# Interference factor between second-order and infinite-order truncation errors

## Conventions and premises

Atomic units are used, with energies in hartree. Two electrons have the Hamiltonian

$$H=T+v(1)+v(2)+\frac1{r_{12}},\qquad T=-\tfrac12\left(\nabla_1^2+\nabla_2^2\right),$$

where $v$ is rotationally invariant. The lowest singlet S state has energy $E$ and a real spatial function $\Psi$, normalised to 1 over both position vectors. The reference $\Phi_0=\varphi(r_1)\varphi(r_2)$, with $\varphi$ a normalised s orbital, is a nondegenerate eigenfunction of $H_0=T+v_0(1)+v_0(2)$, where $v_0$ is also rotationally invariant. Perturbation theory is taken in $V=H-H_0$.

An S function is a sum of partial waves $\psi_l(r_1,r_2)P_l(\cos\gamma)$, with $\gamma$ the angle between the position vectors. By the addition theorem, wave $l$ is built from orbitals of angular momentum $l$. A basis of order $L$ is radially complete and contains all $l\le L$. The truncation errors of full configuration interaction (CI) and of the second-order energy are

$$\delta_{\rm CI}(L)=E_{\rm CI}(L)-E,\qquad \delta_2(L)=E^{(2)}(L)-E^{(2)}(\infty).$$

The coalescence amplitudes are $A(r)=\Psi(\mathbf r,\mathbf r)$ and $A_0(r)=\varphi(r)^2$. For either of them, written $a(r)$, the integral

$$I[a]=\int_0^\infty a(r)^2\,r^5\,dr$$

is taken to be finite. The sign $\simeq$ means that the ratio of the two sides tends to 1 as $l$ or $L$ grows. The leading-order treatment rests on two premises.

1. At large $l$ a partial wave is generated by the Coulomb singularity. Its equation retains $T$ and the term containing $1/r_{12}$. The function multiplying $1/r_{12}$ is replaced by its coalescence amplitude, which is treated as a constant under $T$.
2. To leading order, $\delta_{\rm CI}$ is the energy error of $\Psi$ with its waves $l>L$ deleted, and the expectation value of $H-E$ in the deleted part is its kinetic energy.

## Problem 1. Partial waves of the cusp

Solve $T\chi=-a/r_{12}$ for constant $a$ by a function proportional to $r_{12}$, and resolve it into partial waves. Use $r=\max(r_1,r_2)$ and $t=\min(r_1,r_2)/r$.

**Solution.** Since $\nabla_1^2r_{12}=\nabla_2^2r_{12}=2/r_{12}$, we have $Tr_{12}=-2/r_{12}$, so $\chi=\tfrac12a\,r_{12}$. This is the linear term in Kato's cusp condition, $a\,(1+\tfrac12r_{12}+\dots)$.

The multipole expansion reads

$$\frac1{r_{12}}=\frac1r\sum_l t^lP_l(\cos\gamma).$$

Multiply it by $r_{12}^2=r^2(1+t^2-2t\cos\gamma)$ and use $(2l+1)\cos\gamma\,P_l=(l+1)P_{l+1}+lP_{l-1}$. The coefficient of $P_l$ in $r_{12}$ is $r\,g_l(t)$, with

$$g_l=(1+t^2)t^l-\frac{2l}{2l-1}t^l-\frac{2l+2}{2l+3}t^{l+2}=\frac{t^{l+2}}{2l+3}-\frac{t^l}{2l-1}.$$

Because $T$ conserves the angular momentum of each electron, the equation holds wave by wave:

$$\chi_l=\tfrac12\,a\,r\,g_l(t)\,P_l(\cos\gamma),\qquad T\chi_l=-a\,\frac{t^l}{r}P_l(\cos\gamma).\tag{1}$$

The factor $t^l$ confines a high wave to a range of $1-t$ of order $1/l$, so both electrons are at nearly the same radius. Under premise 1, equation (1) is used with $a=a(r)$.

## Problem 2. The second-order increment

Find the contribution $\varepsilon_l$ of a high partial wave to the second-order energy.

**Solution.** The first-order function obeys $(H_0-E^{(0)})\Psi^{(1)}=-(V-E^{(1)})\Phi_0$. The operator $H_0$ does not couple different waves, and the one-electron part of $V$ turns $\Phi_0$ into a function with $l=0$. Each wave with $l\ge1$ therefore has its own equation, whose source is wave $l$ of $-\Phi_0/r_{12}$.

By premise 1 the solution at large $l$ is (1) with $a=A_0$. Its contribution to $E^{(2)}=\langle\Psi^{(1)}|V-E^{(1)}|\Phi_0\rangle$ is $\varepsilon_l\simeq\varepsilon_l[A_0]$, where

$$\varepsilon_l[a]=\int\chi_l\,\frac{a}{r_{12}}\,d^3r_1\,d^3r_2 .$$

The integral of $P_l^2$ over both sets of angles is $16\pi^2/(2l+1)$. The radial volume element is $r^5t^2\,dr\,dt$, counted twice for the two orderings of $r_1$ and $r_2$. This factor 2 cancels the $\tfrac12$ in (1), leaving

$$\varepsilon_l[a]=\frac{16\pi^2}{2l+1}\,I[a]\int_0^1t^{l+2}g_l(t)\,dt .$$

The last integral is

$$\frac1{(2l+3)(2l+5)}-\frac1{(2l-1)(2l+3)}=\frac{-6}{(2l-1)(2l+3)(2l+5)}.$$

Hence

$$\varepsilon_l[a]=-\frac{96\pi^2I[a]}{(2l-1)(2l+1)(2l+3)(2l+5)}\simeq-\frac{6\pi^2I[a]}{(l+\frac12)^4}.\tag{2}$$

The amplitude enters twice, once through the strength of the cusp and once through the function to which the cusp is coupled.

## Problem 3. The second-order truncation error

Sum the increments beyond $L$. Evaluate the coefficient for a hydrogen-like $1s^2$ reference of nuclear charge $Z$.

**Solution.** The waves are uncoupled, so truncation removes the terms $l>L$ and leaves the others unchanged. With $u_l=1/[(2l-1)(2l+1)(2l+3)]$, equation (2) becomes $\varepsilon_l[a]=-16\pi^2I[a]\,(u_l-u_{l+1})$, and the sum telescopes:

$$-\sum_{l>L}\varepsilon_l[a]=\frac{16\pi^2I[a]}{(2L+1)(2L+3)(2L+5)}\simeq\frac{2\pi^2I[a]}{(L+1)^3}.\tag{3}$$

Writing $L+1$ is a convention, since a constant shift of $L$ leaves the leading coefficient unchanged. Thus

$$\delta_2(L)\simeq\frac{C_2}{(L+1)^3},\qquad C_2=2\pi^2\int_0^\infty A_0(r)^2\,r^5\,dr.\tag{4}$$

For the $1s^2$ reference, $A_0=(Z^3/\pi)e^{-2Zr}$, and

$$C_2=2Z^6\,\frac{5!}{(4Z)^6}=\frac{2\cdot5!}{4^6}.$$

This is 0.0586 hartree for every $Z$. More generally, a uniform scaling of a normalised function replaces $a(r)$ by $\lambda^3a(\lambda r)$ and leaves $I[a]$ unchanged.

## Problem 4. The CI error and the interference factor

Find the leading CI truncation error. Relate it to $\delta_2$ and turn the relation into an extrapolation formula.

**Solution.** Write $\Psi=\Psi_L+\chi$, where $\chi$ contains the waves $l>L$. From $(H-E)\Psi=0$ we have $(H-E)\Psi_L=-(H-E)\chi$. Using this twice, together with the hermiticity of $H$, gives

$$\langle\Psi_L|H-E|\Psi_L\rangle=-\langle\Psi_L|H-E|\chi\rangle=\langle\chi|H-E|\chi\rangle .$$

The norm of $\Psi_L$ tends to 1, so premise 2 yields

$$\delta_{\rm CI}(L)\simeq\sum_{l>L}\langle\chi_l|T|\chi_l\rangle .$$

In the Schrödinger equation the singular term is $\Psi/r_{12}$. By premise 1 the high waves of $\Psi$ are therefore given by (1) with $a=A$. The second relation in (1) then gives $\langle\chi_l|T|\chi_l\rangle\simeq-\varepsilon_l[A]$, and (3) supplies the sum:

$$\delta_{\rm CI}(L)\simeq\frac{C_{\rm CI}}{(L+1)^3},\qquad C_{\rm CI}=2\pi^2\int_0^\infty A(r)^2\,r^5\,dr.\tag{5}$$

The errors (4) and (5) follow the same power law. Their limiting ratio is the **interference factor**

$$f=\lim_{L\to\infty}\frac{\delta_{\rm CI}(L)}{\delta_2(L)}=\frac{\int_0^\infty\Psi(\mathbf r,\mathbf r)^2\,r^5\,dr}{\int_0^\infty\Phi_0(\mathbf r,\mathbf r)^2\,r^5\,dr}.\tag{6}$$

It follows that

$$E=E_{\rm CI}(L)-f\,\delta_2(L)+o(L^{-3}).\tag{7}$$

If $f<1$, subtracting the unscaled second-order error from $E_{\rm CI}(L)$ gives an energy that lies below $E$ by $(1-f)\,\delta_2$ at leading order.

## Problem 5. The sum of natural orbital coefficients

A real symmetric pair function has the diagonal expansion

$$\Psi(\mathbf r_1,\mathbf r_2)=\sum_\mu c_\mu\,\phi_\mu(\mathbf r_1)\phi_\mu(\mathbf r_2),\qquad\sum_\mu c_\mu^2=1,$$

in real orthonormal pair natural orbitals $\phi_\mu$. Each member of a degenerate shell is counted separately, and the leading coefficient $c_1$ is chosen positive. Suppose that $\sum_\mu|c_\mu|$ converges and that the series may be evaluated at $\mathbf r_1=\mathbf r_2$. Relate $f$ to $\sigma=\sum_\mu c_\mu$, and give a condition for $\sigma^2<1$.

**Solution.** At coalescence $A=\sum_\mu c_\mu\phi_\mu^2$. Every orbital is normalised, so

$$\int A\,d^3r=\sigma,\qquad\int A_0\,d^3r=1.$$

Split the amplitude as $A=\sigma A_0+D$. The remainder $D$ then has zero volume integral and describes a change of shape. Substitution in (6) gives

$$f=\sigma^2+\frac{2\sigma\int_0^\infty A_0D\,r^5\,dr+I[D]}{I[A_0]}.\tag{8}$$

If $A$ is proportional to $A_0$, the volume integrals fix the constant of proportionality as $\sigma$, and $D=0$. Adopting this proportionality as an approximation, the *common-shape approximation*, we obtain

$$f\approx\sigma^2=\Big(\sum_\mu c_\mu\Big)^2.\tag{9}$$

Now let all coefficients after the first be negative or zero, and put $b=\sum_{\mu>1}|c_\mu|$. Then $\sigma=c_1-b$. For $0<b<1+c_1$ we have $-1<\sigma<1$, so $\sigma^2<1$.

The coefficients are added before they are squared. The reduction thus comes from the negative cross terms $2c_1c_\mu$, which express destructive interference at coalescence between the leading configuration and the correlating ones.

## Problem 6. An $s^2$ pair mixed with $p^2$

Let $R_s$ and $R_p$ be normalised radial functions, and $p_x,p_y,p_z$ the real p orbitals. Take the normalised configurations

$$\Phi_0=\frac{R_s(r_1)R_s(r_2)}{4\pi},\qquad\Phi_p=\frac1{\sqrt3}\sum_ip_i(\mathbf r_1)p_i(\mathbf r_2)=\frac{\sqrt3\cos\gamma}{4\pi}R_p(r_1)R_p(r_2).$$

Their diagonal energies are $H_{ss}$ and $H_{pp}$, with gap $\Delta=H_{pp}-H_{ss}>0$. Find the lower state, its $\sigma$ and its remainder $D$.

**Solution.** The one-electron terms do not couple the configurations. The coupling is therefore

$$K=\langle\Phi_0|r_{12}^{-1}|\Phi_p\rangle=\frac1{\sqrt3}\sum_i\iint\frac{(\varphi p_i)(\mathbf r_1)\,(\varphi p_i)(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2 .$$

Each term is the Coulomb interaction of a real density with itself, so $K>0$. The function $\Psi_\theta=\cos\theta\,\Phi_0-\sin\theta\,\Phi_p$ has the energy $H_{ss}+\Delta\sin^2\theta-K\sin2\theta$. Its minimum lies at

$$\tan2\theta=\frac{2K}{\Delta},\qquad0<\theta<\frac\pi4.\tag{10}$$

The function $\Psi_\theta$ is already in natural form, with one coefficient $\cos\theta$ and three coefficients $-\sin\theta/\sqrt3$. Hence

$$\sigma=\cos\theta-\sqrt3\sin\theta=2\cos\left(\theta+\frac\pi3\right).\tag{11}$$

Over the range in (10), $\sigma$ falls monotonically from 1 to $(1-\sqrt3)/\sqrt2$, passing through zero at $\theta=\pi/6$. Thus $\sigma^2<1$ for every positive gap. Normalisation by itself does not give this bound, since the pure $p^2$ function has $\sigma^2=3$.

For small mixing, $\sigma^2=1-2\sqrt3\,\theta+O(\theta^2)$. The reduction is of first order in $\theta$, whereas the weight $\sin^2\theta$ of the admixture is of second order.

Setting $r_1=r_2$ and $\gamma=0$ gives

$$A=\frac{\cos\theta\,R_s^2-\sqrt3\sin\theta\,R_p^2}{4\pi},\qquad D=\frac{\sqrt3\sin\theta}{4\pi}\left(R_s^2-R_p^2\right).\tag{12}$$

Equation (9) is therefore an equality for this function when the two radial densities coincide.

## Problem 7. The mixing angle of the beryllium valence pair

Assume the following model of Be. The $1s^2$ core, labelled $c$, is frozen, and the 1s, 2s and 2p orbitals are hydrogen-like with a common exponent $\zeta$. With $x=\zeta r$,

$$R_c=2\zeta^{3/2}e^{-x},\qquad R_s=\frac{\zeta^{3/2}}{\sqrt8}(2-x)e^{-x/2},\qquad R_p=\frac{\zeta^{3/2}}{\sqrt{24}}\,x\,e^{-x/2}.$$

Show that the valence pair fits the preceding treatment, and find $\theta$ and $\sigma$. All numbers that follow belong to this model.

**Solution.** The potential $v$ consists of the nuclear attraction and the Coulomb and exchange operators of the core, and it is rotationally invariant. The pair is kept orthogonal to 1s. This restricts the wave $l=0$ and leaves the form of the equations for higher waves unchanged.

For $H_0$ take the hydrogen-like Hamiltonian of charge $\zeta$, with the 2p level raised by a positive constant so that $2s^2$ is nondegenerate. The shift acts in the wave $l=1$ and does not enter (4).

The 2s and 2p orbitals have the same kinetic energy, $\zeta^2/8$, and the same $\langle1/r\rangle=\zeta/4$. These terms cancel in $\Delta$ and are omitted from both diagonal elements. The rest is expressed through the Slater integrals

$$F^k(ij)=\iint R_i(r_1)^2R_j(r_2)^2\,\frac{t^k}{r}\,r_1^2r_2^2\,dr_1\,dr_2,$$

$$G^k(ij)=\iint R_i(r_1)R_j(r_1)\,R_i(r_2)R_j(r_2)\,\frac{t^k}{r}\,r_1^2r_2^2\,dr_1\,dr_2.$$

A valence electron in orbital $j$, of angular momentum $l$, interacts with the closed core with energy $2F^0(cj)-G^l(cj)/(2l+1)$. Within the pair, the multipole expansion requires the angular averages of $3\cos^2\gamma\,P_2$ and $\sqrt3\cos\gamma\,P_1$, which are $2/5$ and $1/\sqrt3$. Hence

$$H_{ss}=4F^0(cs)-2G^0(cs)+F^0(ss),$$

$$H_{pp}=4F^0(cp)-\tfrac23G^1(cp)+F^0(pp)+\tfrac25F^2(pp),$$

$$K=G^1(sp)/\sqrt3 .$$

Integration with the given radial functions yields:

| Core–valence integral | Value divided by $\zeta$ | Valence integral | Value divided by $\zeta$ |
|---|---|---|---|
| $F^0(cs)$ | 0.2099 | $F^0(ss)$ | 0.1504 |
| $G^0(cs)$ | 0.02195 | $F^0(pp)$ | 0.1816 |
| $F^0(cp)$ | 0.2428 | $F^2(pp)$ | 0.08789 |
| $G^1(cp)$ | 0.05121 | $G^1(sp)$ | 0.08789 |

The gap is $\Delta/\zeta=$ 0.2078 and the coupling is $K/\zeta=$ 0.0507. Both arise from electron repulsion and scale alike, so $\zeta$ cancels in (10), which gives $\theta=$ 0.227 rad.

The 2s coefficient is $\cos\theta=$ 0.9743, and each of the three 2p coefficients is −0.1300. The $2p^2$ configuration has a weight of 5.07 percent. From (11), $\sigma=$ 0.584 and $\sigma^2=$ 0.341.

## Problem 8. The interference factor of the beryllium valence pair

Take the coalescence amplitude of the full pair function to be that of $\Psi_\theta$, so that $f$ measures the effect of the $2s^2$–$2p^2$ near-degeneracy. Evaluate (6) and compare it with (9). Then find the leading truncation errors for $L=$ 3 and assess the extrapolation (7).

**Solution.** Define $M_{ij}=\int_0^\infty R_i^2R_j^2\,r^5\,dr$, which is independent of $\zeta$. With $J_n=\int_0^\infty x^ne^{-2x}dx=n!/2^{n+1}$, expansion of the polynomials gives

$$M_{ss}=\frac{16J_5-32J_6+24J_7-8J_8+J_9}{8^2},\qquad M_{sp}=\frac{4J_7-4J_8+J_9}{8\cdot24},\qquad M_{pp}=\frac{J_9}{24^2}.$$

The results are $M_{ss}=$ 0.7324 and $M_{sp}=M_{pp}=\tfrac{21}{25}M_{ss}$. Inserting $A_0=R_s^2/4\pi$ in (4) and the amplitude (12) in (5), we find

$$C_2=\tfrac18M_{ss},\qquad C_{\rm CI}=\tfrac18\left(\cos^2\theta\,M_{ss}-2\sqrt3\sin\theta\cos\theta\,M_{sp}+3\sin^2\theta\,M_{pp}\right).$$

By (11), $-2\sqrt3\sin\theta\cos\theta+3\sin^2\theta=\sigma^2-\cos^2\theta$. The ratio therefore reduces to

$$f=\tfrac{21}{25}\,\sigma^2+\tfrac4{25}\cos^2\theta.\tag{13}$$

This is a weighted mean of two quantities that are below 1 throughout the range in (10), so $f<1$ for every positive gap. At the mixing angle of Problem 7, $C_2=$ 0.0916 hartree and $C_{\rm CI}=$ 0.0402 hartree, and their ratio is $f=$ 0.439.

The coefficient sum gives $\sigma^2=$ 0.341, which is 22 percent below $f$. The difference $f-\sigma^2=\tfrac4{25}(\cos^2\theta-\sigma^2)$ is the shape term of (8). It is present because $R_s^2$, which has a radial node, differs from $R_p^2$.

The interference factor $f$ of (13) and its common-shape approximation $\sigma^2$ are plotted over the range of mixing angles in (10), with the radial functions held fixed and the Be value $\theta=$ 0.227 rad marked. Both fall from 1 linearly at small $\theta$, and $\sigma^2$ lies below $f$ for every nonzero angle in this range. At $\theta=\pi/6$ the coefficient sum vanishes, and the shape term alone leaves $f=$ 0.12.

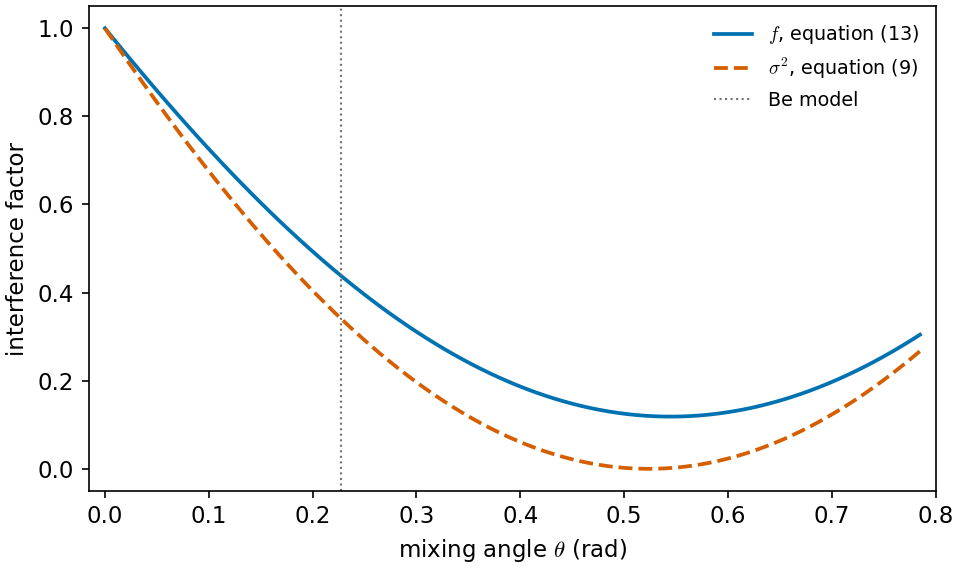

Keep the leading terms (4) and (5) at $L=$ 3. Then $\delta_2=$ 0.00143 hartree and $\delta_{\rm CI}=$ 6.28 × 10⁻⁴ hartree. The three choices of factor in (7) compare as follows.

| Factor multiplying $\delta_2$ | Amount subtracted from $E_{\rm CI}(L)$ (hartree) | Extrapolated energy minus $E$ (hartree) |
|---|---|---|
| 1 | 0.00143 | −8.03 × 10⁻⁴ |
| $\sigma^2$ | 4.88 × 10⁻⁴ | 1.39 × 10⁻⁴ |
| $f$ | 6.28 × 10⁻⁴ | 0 at this order |

The unscaled second-order correction is too large by the factor $1/f=$ 2.28 and carries the energy below $E$. Scaling by $\sigma^2$ leaves the energy above $E$, with an error of smaller magnitude. In this model of the Be $2s^2$ pair, a $2p^2$ weight of 5.07 percent reduces the leading CI truncation error to less than half of the second-order error, with interference factor $f=$ 0.439.